# Settling delay of a 256-layer NAND channel at low temperature: response to single changes

## Statement

A string of $N$ conducting cells, each with channel resistance $R$ and node capacitance $C$, is driven at one end through a select resistance $R_s$ and is open at the other end. After a voltage step, let $e_N(t)$ be the fraction of the step still missing at the far end. The area under $e_N(t)$ is the far-end Elmore delay, and it equals

$$D=NR_sC+\tfrac12\,RC\,N(N+1).\tag{1}$$

The first term is called the select term and the second the channel term. The channel term is the larger when $N+1>2R_s/R$, and $D/N^2\to RC/2$ as $N\to\infty$ at fixed $R$, $C$ and $R_s$. The share of the channel term in the delay is

$$f=\frac{(N+1)R}{2R_s+(N+1)R},\qquad 0<f<1.\tag{2}$$

**Response.** If $N$, $R$, $C$ and $R_s$ are multiplied by $x_N$, $x_R$, $x_C$ and $x_s$, the delay becomes $D'$, with

$$\frac{D'}{D}=x_Nx_C\left[(1-f)\,x_s+f\,x_R\,\frac{x_NN+1}{N+1}\right].\tag{3}$$

**Settling time.** The function $e_N(t)$ is a sum of $N$ terms $a_me^{-t/\tau_m}$. With $\rho=R_s/R$, let $\theta_1<\dots<\theta_N$ be the roots in $0<\theta<\pi$ of

$$\cot N\theta=(1+2\rho)\tan\frac{\theta}{2}.\tag{4}$$

The time constants and amplitudes are

$$\tau_m=\frac{RC}{4\sin^2(\theta_m/2)},\qquad a_m=\frac{\sin N\theta_m\,\cot(\theta_m/2)}{N+\sin 2N\theta_m/(2\sin\theta_m)}.\tag{5}$$

The settling time $t_\varepsilon$ is defined as the time at which the slowest term has fallen to a tolerance $\varepsilon$. It obeys

$$t_\varepsilon=\tau_1\ln\frac{a_1}{\varepsilon},\qquad \lim_{N\to\infty}\frac{t_\varepsilon}{D}=\frac{8}{\pi^2}\ln\frac{4}{\pi\varepsilon},\tag{6}$$

where the limit is taken at fixed $\rho$. Long strings therefore settle as $N^2$.

## Premises and conventions

1. **Network.** Nodes are numbered from the driven end. The select resistance joins an ideal voltage source to node 0, which has no capacitance. Cell $k$ joins node $k-1$ to node $k$, and each node from 1 to $N$ has the capacitance $C$ to its word line. No current leaves the string beyond node $N$.

2. **Drive.** The word lines stay at fixed potentials. The string is at rest until the source steps by $U$ at $t=0$. The change in potential of node $k$ is $v_k$, and its error is $e_k=1-v_k/U$.

3. **Linearity.** The resistances and capacitances keep the values they have at the bias before the step. No charge is exchanged with traps or with the storage layer during the transient.

4. **Cell.** A cell has length $L$, equal to the layer pitch, and gate capacitance $c$ per unit length. The overdrive $V_{ov}$ is the pass voltage minus the threshold voltage, and the mobile charge per unit length has magnitude $cV_{ov}$. A small voltage $\delta V$ across the cell drives this charge at the speed $\mu\,\delta V/L$, where $\mu$ is the mobility. The current is $cV_{ov}\mu\,\delta V/L$, so

$$C=cL,\qquad R=\frac{L}{\mu cV_{ov}},\qquad RC=\frac{L^2}{\mu V_{ov}}.\tag{7}$$

5. **Temperature.** The inverse mobility of the model is assumed to be the sum of a barrier term and a power-law term:

$$g(T)\equiv\frac{\mu(T_0)}{\mu(T)}=wq+(1-w)p,\qquad q=\exp\left[\frac{E_a}{k_B}\left(\frac1T-\frac1{T_0}\right)\right],\qquad p=\left(\frac{T}{T_0}\right)^{3/2}.\tag{8}$$

Here $T_0$ is the reference temperature, $k_B$ is the Boltzmann constant, $E_a>0$ is a barrier energy, and $w$, with $0<w<1$, is the share of the barrier term at $T_0$.

6. **Independence.** The quantities $N$, $T$, $V_{ov}$, $c$, $L$ and $R_s$ can each be changed with the others held fixed, and the mobility depends on none of them except $T$.

Equations (1) to (6) rest on premises 1 to 3. Premises 4 to 6 translate a physical change into the factors of Eq. (3).

## The reference string

The reference string has 256 layers, with one cell per layer, at $T_0$ = 200 K. The tolerance is $\varepsilon$ = 0.01. The following parameters are assumed, and all numerical results belong to this model.

| Assumed parameter | Value |
|---|---|
| Layer pitch $L$ | 50 nm |
| Gate capacitance per length $c$ | 0.6 fF/µm |
| Overdrive $V_{ov}$ | 4 V |
| Mobility $\mu(T_0)$ | 10 cm²/(V s) |
| Barrier energy $E_a$ | 50 meV |
| Barrier share $w$ | 0.8 |
| Select resistance $R_s$ | 500 kΩ |

Equation (7) gives $C$ = 0.0300 fF and $R$ = 20.8 kΩ. The select term is 3.84 ns and the channel term is 20.6 ns, so $D$ = 24.4 ns and $f$ = 0.843. The slowest term of the error has $\tau_1$ = 19.9 ns and $a_1$ = 1.26, which gives $t_\varepsilon$ = 96.3 ns.

**Question.** One parameter or condition of this string is changed. Does the channel settle sooner or later, and by what factor?

## Responses predicted by reasoning

Primes mark values after the change, and factors $x$ that are not named equal 1. A change that acts on $R$ and leaves $N$, $C$ and $R_s$ fixed reduces Eq. (3) to

$$\frac{D'}{D}=1+f\,(x_R-1).\tag{9}$$

The delay then moves in the same direction as $R$, by a factor between 1 and $x_R$.

### Twice the layers

The select resistance must pass twice the charge, so the select term doubles. The channel has twice as many resistances, and each passes on average nearly twice the charge, so the channel term grows nearly fourfold. With $x_N=2$,

$$\frac{D'}{D}=2+2f\,\frac{N}{N+1}.$$

The delay rises by a factor between 2 and 4. In the reference string $fN/(N+1)$ exceeds 1/2, which places the factor between 3 and 4.

### Cooling

Temperature acts through the mobility, so $x_R=g(T)$ in Eq. (9). Below $T_0$ the barrier term grows, $q>1$, while the power-law term shrinks, $p<1$. The sign of the response depends on their weights. Setting $g=1$ in Eq. (8) gives the dividing share

$$w_c=\frac{1-p}{q-p}.\tag{10}$$

Cooling lengthens the delay when $w>w_c$ and shortens it when $w<w_c$.

For cooling to 150 K, $q$ = 2.63 and $p$ = 0.650, so $w_c$ = 0.177. The reference string lies above this value and has $g$ = 2.23; its delay must rise, by less than that factor. A second model string, with an assumed share $w$ = 0.1 and otherwise the same parameters, has the same delay at $T_0$. It lies below the dividing value and has $g$ = 0.848, so the same cooling must shorten its delay. The delay at one temperature thus does not determine the sign of the response to cooling.

### Warming

Above $T_0$ the inequalities reverse to $q<1<p$, and the delay falls when $w>w_c$. For warming to 300 K, Eq. (10) gives $w_c$ = 0.575. The reference string lies above this value and has $g$ = 0.672, so its delay must fall. The gain from warming is limited, because $g(T)$ has a single minimum.

### Higher overdrive

A higher pass voltage adds mobile charge and lowers $R$ at fixed $C$, with $x_R=V_{ov}/V_{ov}'$. Raising the overdrive to 5 V gives $x_R$ = 0.800, and the delay falls by a smaller fraction than the resistance does. The select term is unaffected, so no overdrive brings the delay below $(1-f)D$ = 3.84 ns.

### Twice the select resistance

The select term doubles and the channel term stays fixed:

$$\frac{D'}{D}=2(1-f)+f=2-f.$$

The delay rises. Since $f>1/2$ in the reference string, the factor is below 3/2.

### Twice the gate capacitance

Doubling $c$ at fixed overdrive doubles the charge that each node needs. By Eq. (7) it also halves the cell resistance, so $x_C=2$ and $x_R=1/2$. The product $RC$ and the channel term stay fixed, while the select term doubles. The delay rises by the factor $2-f$, as it does for twice the select resistance. Both changes keep $RC$ and double $\rho$, so by Eqs. (4) to (6) they also give the same settling time.

### Smaller pitch

Scaling $L$ by $x$ at fixed $c$ scales both $R$ and $C$ by $x$, so

$$\frac{D'}{D}=(1-f)\,x+f\,x^2.$$

For a pitch of 40 nm, $x$ = 0.800, and the delay falls by a factor between $x^2$ and $x$.

### Drive from both ends

Let $N$ be even, and let node $N$ be joined to the same source through a resistance $R_s+R$, which mirrors the path to node 1. By symmetry no current crosses the middle of the string, and each half is an open string of $N/2$ cells. The delay and the settling time now refer to the two middle nodes. With $x_N=1/2$,

$$\frac{D'}{D}=\frac12\left[1-\frac{f}{2}\,\frac{N}{N+1}\right].$$

The delay falls to between 1/4 and 1/2 of its former value.

### One cell with a higher threshold

Let the resistance of cell $j$ rise by $\Delta R$ at fixed $C$. This cell passes the charge of the $N+1-j$ nodes from $j$ to $N$, and the delay rises by

$$\Delta D=\Delta R\,C\,(N+1-j).\tag{11}$$

The same cell therefore adds $N$ times as much delay next to the select transistor as at the far end.

## Responses calculated

For each change that leaves the cells identical, the table gives $D'$ from Eq. (1) and $t_\varepsilon'$ from Eqs. (4) to (6), evaluated with the changed parameters.

| Change | Predicted range of $D'/D$ | $D'$ (ns) | $D'/D$ | $t_\varepsilon'$ (ns) | $t_\varepsilon'/t_\varepsilon$ |
|---|---|---|---|---|---|
| 512 layers | 3 to 4 | 89.8 | 3.68 | 353 | 3.67 |
| Cooling to 150 K | 1 to 2.23 | 49.8 | 2.04 | 196 | 2.03 |
| Same cooling, $w$ = 0.1 | 0.848 to 1 | 21.3 | 0.872 | 84.1 | 0.873 |
| Warming to 300 K | 0.672 to 1 | 17.6 | 0.723 | 70.0 | 0.726 |
| Overdrive 5 V | 0.800 to 1 | 20.3 | 0.831 | 80.3 | 0.833 |
| Twice $R_s$ | 1 to 3/2 | 28.2 | 1.16 | 113 | 1.17 |
| Twice $c$ | 1 to 3/2 | 28.2 | 1.16 | 113 | 1.17 |
| Pitch 40 nm | 0.640 to 0.800 | 16.2 | 0.665 | 64.2 | 0.667 |
| Drive from both ends | 1/4 to 1/2 | 7.08 | 0.290 | 28.2 | 0.293 |

Each calculated delay ratio lies in its predicted range. The largest relative difference between the two ratio columns is 0.96 %, so for these changes Eq. (3) also predicts the response of the settling time to that accuracy. The reference string has $t_\varepsilon/D$ = 3.95, against the long-string limit 3.93 from Eq. (6).

**Position of a resistive cell.** A threshold shift that lowers the overdrive of one cell to 1 V raises its resistance by $\Delta R$ = 62.5 kΩ. Equation (11) gives an added delay of 480 ps for $j=1$ and 1.88 ps for $j=N$.

**Cooling and layer count.** Cooling the reference string to 150 K raises the channel share to $f$ = 0.923. Doubling the layers then multiplies the delay by 3.84 instead of 3.68, so the colder string is closer to the quadratic law. Since $R\propto g/V_{ov}$, an overdrive of 8.94 V at that temperature restores the reference delay.

**Layer count at fixed height.** With the stack height $H=NL$, Eqs. (1) and (7) combine to

$$D=R_s\,cH+\frac{H(H+L)}{2\mu V_{ov}}.$$

The quadratic growth with $N$ at fixed pitch is thus a quadratic growth with height. Doubling the layers while halving the pitch keeps $H$ = 12.8 µm and lowers the delay by $NRC/4$ = 40 ps.

## Proofs

### The delay and its response

Allow each cell its own resistance $R_j$, and let $I_j$ be the current through cell $j$ toward the far end. The select resistance carries $I_1$. Charge conservation at the nodes from $j$ to $N$ gives

$$I_j=C\sum_{i=j}^{N}\frac{dv_i}{dt}.\tag{12}$$

Equivalently, $UC\,de_k/dt=I_{k+1}-I_k$, with $I_{N+1}=0$. Ohm's law gives $I_1=Ue_1/(R_s+R_1)$ and $I_j=U(e_j-e_{j-1})/R_j$ for $j\ge2$. Multiplying the node equation by $e_k$ and summing over $k$ yields

$$\frac{d}{dt}\,\frac C2\sum_{k=1}^Ne_k^2=-\frac{e_1^2}{R_s+R_1}-\sum_{j=2}^N\frac{(e_j-e_{j-1})^2}{R_j}.$$

The right side is a negative definite quadratic form, so the errors decay exponentially and every $v_k$ tends to $U$. Integrating Eq. (12) over time then shows that cell $j$ passes the total charge $(N+1-j)CU$.

The voltage missing at the far end is the sum of the drops along the string:

$$Ue_N=R_sI_1+\sum_{j=1}^NR_jI_j.$$

Integration over time and division by $U$ give

$$D=\int_0^\infty e_N\,dt=NR_sC+C\sum_{j=1}^NR_j\,(N+1-j).\tag{13}$$

Equation (13) is linear in each $R_j$, which proves Eq. (11). For equal resistances the sum of $N+1-j$ is $N(N+1)/2$, which proves Eq. (1).

The select term equals $(1-f)D$ and scales by $x_Nx_sx_C$. The channel term equals $fD$ and scales by $x_Rx_Cx_N(x_NN+1)/(N+1)$. Adding the two scaled terms proves Eq. (3).

### The modes

For equal cells the node equations and the two end conditions are

$$RC\,\frac{de_k}{dt}=e_{k-1}-2e_k+e_{k+1},\qquad e_{N+1}=e_N,\qquad e_0=\rho\,(e_1-e_0).$$

The auxiliary value $e_{N+1}$ expresses the open end. The last condition equates the currents through $R_s$ and through cell 1.

Try $e_k=\phi_ke^{-t/\tau}$ with $\phi_k=\cos[(N+\tfrac12-k)\theta]$, which satisfies the open-end condition. The second difference of $\phi_k$ is $-4\sin^2(\theta/2)\,\phi_k$, and this gives the time constant in Eq. (5). The condition at node 0 becomes

$$\cos\left[(N+\tfrac12)\theta\right]=2\rho\,\sin N\theta\,\sin\frac\theta2,$$

and expanding the cosine gives Eq. (4).

On each interval $(m-1)\pi/N<\theta<(m-\tfrac12)\pi/N$, with $m=1,\dots,N$, the left side of Eq. (4) falls from $+\infty$ to 0 while the right side is positive and rising. Each interval therefore holds one root, and these roots supply all $N$ modes. After $e_0$ and $e_{N+1}$ are eliminated, the node equations have a symmetric matrix, so the modes are orthogonal.

Expanding the initial state $e_k=1$ in the modes gives the far-end amplitude $a=\phi_N\sum_k\phi_k/\sum_k\phi_k^2$, with sums from 1 to $N$. The three ingredients are

$$\phi_N=\cos\frac\theta2,\qquad\sum_k\phi_k=\frac{\sin N\theta}{2\sin(\theta/2)},\qquad\sum_k\phi_k^2=\frac N2+\frac{\sin2N\theta}{4\sin\theta},$$

and they give the amplitude in Eq. (5).

As $N\to\infty$ at fixed $\rho$, the bound $\theta_1<\pi/(2N)$ sends the right side of Eq. (4) to zero, so $N\theta_1\to\pi/2$. Hence $\tau_1/(N^2RC)\to4/\pi^2$ and $a_1\to4/\pi$. Together with $D/(N^2RC)\to1/2$, this proves the limit in Eq. (6).

### The faster modes at the settling time

For $m\ge2$ the root intervals give $\theta_m>\pi/N$ and $\sin2N\theta_m>0$. Since $\cot(\theta_m/2)<2/\theta_m$, Eq. (5) yields $|a_m|<2/\pi$. The same intervals give

$$\frac{\tau_1}{\tau_m}>\frac{\sin^2[\pi/(2N)]}{\sin^2[\pi/(4N)]}=4\cos^2\frac{\pi}{4N}.$$

If $a_1>1$, then $e^{-t_\varepsilon/\tau_1}<\varepsilon$. For $\varepsilon<1$, summing over the $N-1$ faster modes gives

$$|e_N(t_\varepsilon)-\varepsilon|<\frac2\pi\,(N-1)\,\varepsilon^{\,4\cos^2[\pi/(4N)]}.$$

The reference string and all tabulated strings have $a_1>1$, and the largest value of this bound among them is 3.3 × 10⁻⁶. At the time $t_\varepsilon$, the full error therefore equals the tolerance to within that amount.

### The temperature of least delay

Differentiating Eq. (8) gives

$$T\,\frac{dg}{dT}=\frac32\,(1-w)\,p-w\,\frac{E_a}{k_BT}\,q.$$

As $T$ increases, the first term rises from zero without bound, and the subtracted term falls from infinity to zero. The derivative thus changes sign once, from negative to positive, and $g$ has a single minimum. By Eq. (9) the delay is least at the same temperature. For the reference string this temperature is 304 K, where $D'/D$ = 0.723; below it, every further cooling lengthens the delay.

The delay curves of the two model strings cross at $T_0$ = 200 K with slopes of opposite sign: the reference string slows steeply on cooling and has a shallow minimum at 304 K, while the second string has its minimum below $T_0$ and slows on warming. The curves show $D'$ against temperature from Eqs. (8) and (9) for $w$ = 0.8 and $w$ = 0.1, with $N$ = 256 and all other parameters at their reference values. The horizontal line marks the delay $D$ = 24.4 ns that both strings have at $T_0$.

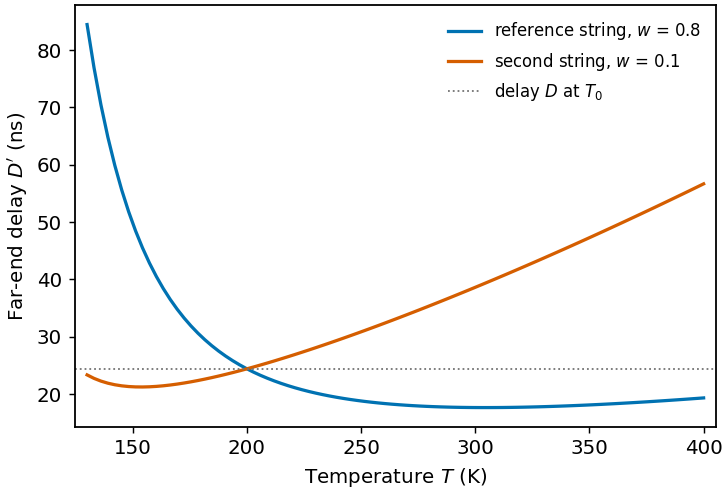

